\paragraph{The readings, and what is wanted.}
A straight edge of a wide amorphous carbon pad masks a deep oxide etch. The readings below are made for this exercise and rounded to the nanometre. Here $y$ is the height of vertical sidewall left above the carbon--oxide interface, and $r$ is the distance by which the mask edge has receded along that interface.

\begin{center}
\begin{tabular}{cc|cc}
$t$ (s) & $y$ (nm) & $t$ (s) & $r$ (nm)\\ \hline
60 & 763 & 420 & 47\\
120 & 616 & 480 & 116\\
180 & 481 & 540 & 196\\
240 & 335 & 600 & 271\\
300 & 196 & 660 & 341
\end{tabular}
\end{center}

The times are taken as exact. Each length carries an independent error of standard deviation $\sigma=4$ nm, rounding included. At the last time the flat top, far from the edge, stands 309 nm above the interface. Wanted are the facet angle $\varphi$, the facet's erosion rate $V$, the initial mask height $H$, and the height that would hold the edge in place for 450 s.

\paragraph{The premises behind ``a facet erodes at rate $V$''.}
The mask initially fills $x\ge 0$, $0\le z\le H$, with the interface at $z=0$. A plane facet starts at the upper corner at $t=0$. It keeps its angle $\varphi$ to the horizontal, $0<\varphi<90^\circ$, and moves into the mask along its own normal at constant speed $V$. The flat top falls at constant speed $V_0$. The vertical sidewall does not erode, and the oxide is not undercut.

\paragraph{Why the height is divided by the cosine.}
The outward unit normal of the facet is $(-\sin\varphi,\cos\varphi)$. After time $t$ the plane that began at $(0,H)$ has moved by $-Vt$ along this normal, so
\begin{equation}
-x\sin\varphi+(z-H)\cos\varphi=-Vt
\quad\Longrightarrow\quad
z=H+x\tan\varphi-\frac{Vt}{\cos\varphi}.
\end{equation}
The sidewall stands at $x=0$. Its remaining height is therefore
\begin{equation}
y=H-at,\qquad a=\frac{V}{\cos\varphi}.
\end{equation}
The edge stays in place through time $t$ if and only if $H\ge Vt/\cos\varphi$, provided that the facet exists.

\paragraph{When the facet exists.}
While some sidewall remains, the facet's lower end is at height $H-at$ and its upper end at $H-V_0t$. It has positive length if $V_0<a$, that is, if $V>V_0\cos\varphi$. The facet may thus erode more slowly along its normal than the flat top does and still set the mask height.

\paragraph{Why the recession rate is $V/\sin\varphi$ and not $V\sin\varphi$.}
The horizontal component of the normal velocity is $V\sin\varphi$, but a point carried along the normal also sinks. The mask edge is instead the intersection of the facet with the fixed plane $z=0$. Setting $z=0$ gives, once the sidewall is gone,
\begin{equation}
r=\frac{Vt-H\cos\varphi}{\sin\varphi}=b\left(t-\frac{H}{a}\right),\qquad b=\frac{V}{\sin\varphi}.
\end{equation}
This holds while some flat top remains, $t<H/V_0$. The top reading shows that this covers all the data.

\paragraph{From readings to slopes.}
Each set has $n=5$ times, and both sets have the same $S=\sum_i(t_i-\bar t)^2$. Least squares gives
\begin{equation}
a=-\frac{1}{S}\sum_i(t_i-\bar t_y)\,y_i,\qquad
b=\frac{1}{S}\sum_i(t_i-\bar t_r)\,r_i,\qquad
\sigma_a=\sigma_b=\frac{\sigma}{\sqrt S},
\end{equation}
where $\bar t_y$ and $\bar t_r$ are the mean times of the two sets. The results are $a=2.358$ nm/s and $b=1.238$ nm/s, each with standard error 0.021 nm/s. The first line also yields the initial height,
\begin{equation}
H=\bar y+a\bar t_y,\qquad
\sigma_H=\sigma\sqrt{\frac1n+\frac{\bar t_y^{\,2}}{S}},
\end{equation}
or $H=903$ nm with standard error 4 nm. With the top reading this gives $V_0=0.90$ nm/s, which is below $a$, so the facet exists.

\paragraph{From slopes to the facet.}
Neither slope alone separates $V$ from $\varphi$. Their ratio removes $V$, and $\cos^2\varphi+\sin^2\varphi=1$ then removes $\varphi$:
\begin{equation}
\tan\varphi=\frac ab,\qquad
\frac1{V^2}=\frac1{a^2}+\frac1{b^2},\qquad
V=\frac{ab}{\sqrt{a^2+b^2}}.
\end{equation}
The inferred values are $\varphi=62.3^\circ$ and $V=1.096$ nm/s.

\paragraph{How the errors carry through.}
Differentiating these expressions, with $\varphi$ in radians, gives to first order
\begin{equation}
\delta\varphi=\sin\varphi\cos\varphi\left(\frac{\delta a}{a}-\frac{\delta b}{b}\right),\qquad
\frac{\delta V}{V}=\cos^2\varphi\,\frac{\delta a}{a}+\sin^2\varphi\,\frac{\delta b}{b}.
\end{equation}
The slopes come from separate readings, so $\delta a$ and $\delta b$ are independent. With $p=\sigma_a/a$ and $q=\sigma_b/b$,
\begin{equation}
\sigma_\varphi=\sin\varphi\cos\varphi\sqrt{p^2+q^2},\qquad
\frac{\sigma_V}{V}=\sqrt{p^2\cos^4\varphi+q^2\sin^4\varphi}.
\end{equation}
The standard errors are 0.5$^\circ$ for $\varphi$ and 0.015 nm/s for $V$.

\paragraph{Why $V$ and $\varphi$ must not be treated as independent afterwards.}
Both contain the same $\delta a$ and $\delta b$. Their covariance is
\begin{equation}
\left\langle\frac{\delta V}{V}\,\delta\varphi\right\rangle
=\sin\varphi\cos\varphi\left(p^2\cos^2\varphi-q^2\sin^2\varphi\right).
\end{equation}
For an etch of duration $T$ the least mask height is $H_{\min}=VT/\cos\varphi$, and its relative error is $\delta V/V+\tan\varphi\,\delta\varphi$. Inserting the two expressions above, the terms in $\delta b$ cancel and $\delta a/a$ remains. This is as it must be, since $H_{\min}=aT$. For $T=450$ s,
\begin{equation}
H_{\min}=1061\ \text{nm},\qquad \sigma_{H_{\min}}=\sigma_aT=9\ \text{nm}.
\end{equation}
Dropping the covariance would give 21 nm instead, an overestimate of the error.

\paragraph{What the spare datum tests: ``no direct sidewall erosion''.}
Two lines have four constants, but only three model parameters, $V$, $\varphi$ and $H$, enter them. The fourth constant checks a premise. Let the sidewall erode horizontally at a constant rate $u$, with $u\tan\varphi<V/\cos\varphi-V_0$. Its upper end then lies at $x=ut$ on the facet, so its height falls at the rate $V/\cos\varphi-u\tan\varphi$. The recession line after the sidewall has gone is unchanged. The two fitted lines now reach zero at different times,
\begin{equation}
t_y=\frac{H}{V/\cos\varphi-u\tan\varphi},\qquad
t_r=\frac{H\cos\varphi}{V},\qquad
u=b\left(1-\frac{t_r}{t_y}\right).
\end{equation}
The data give $t_y=\bar t_y+\bar y/a=382.8$ s and $t_r=\bar t_r-\bar r/b=383.2$ s. The mean of a set and its fitted slope have uncorrelated errors, so
\begin{equation}
\sigma_{t_y}=\frac{\sigma}{a}\sqrt{\frac1n+\frac{(t_y-\bar t_y)^2}{S}},\qquad
\sigma_{t_r}=\frac{\sigma}{b}\sqrt{\frac1n+\frac{(t_r-\bar t_r)^2}{S}}.
\end{equation}
Linearised about $t_y=t_r$, the error of $u$ is $\sigma_u=(b/t_y)\sqrt{\sigma_{t_y}^2+\sigma_{t_r}^2}$. The result is $u=-0.001$ nm/s with standard error 0.012 nm/s. Its magnitude is below its standard error, so the readings are consistent with $u=0$, the premise under which $V$, $\varphi$ and $H$ were inferred.

The sidewall height $y$ and the edge recession $r$ are plotted against etch time $t$, with the readings as points and the two separately fitted lines continued to zero. The height reaches zero at 382.8 s and the recession starts at 383.2 s, so on this scale the edge begins to recede just as the sidewall disappears.

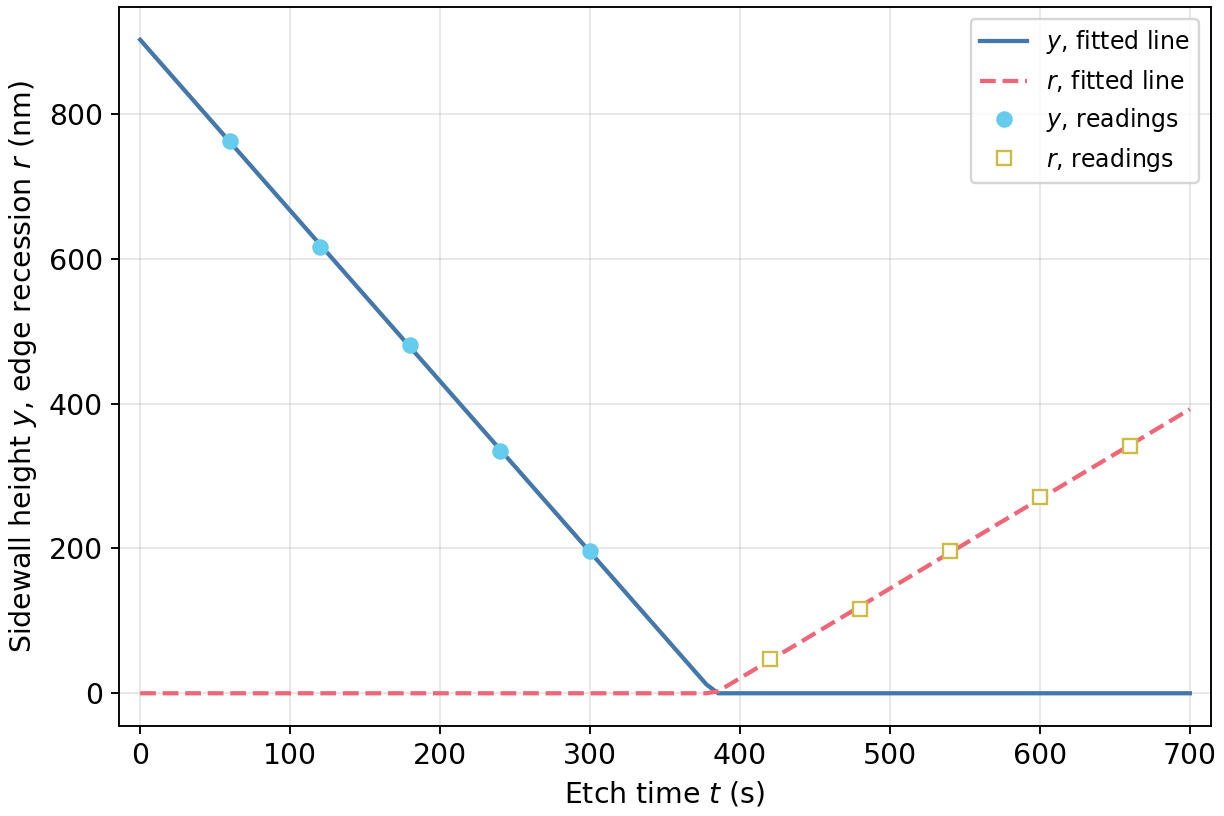

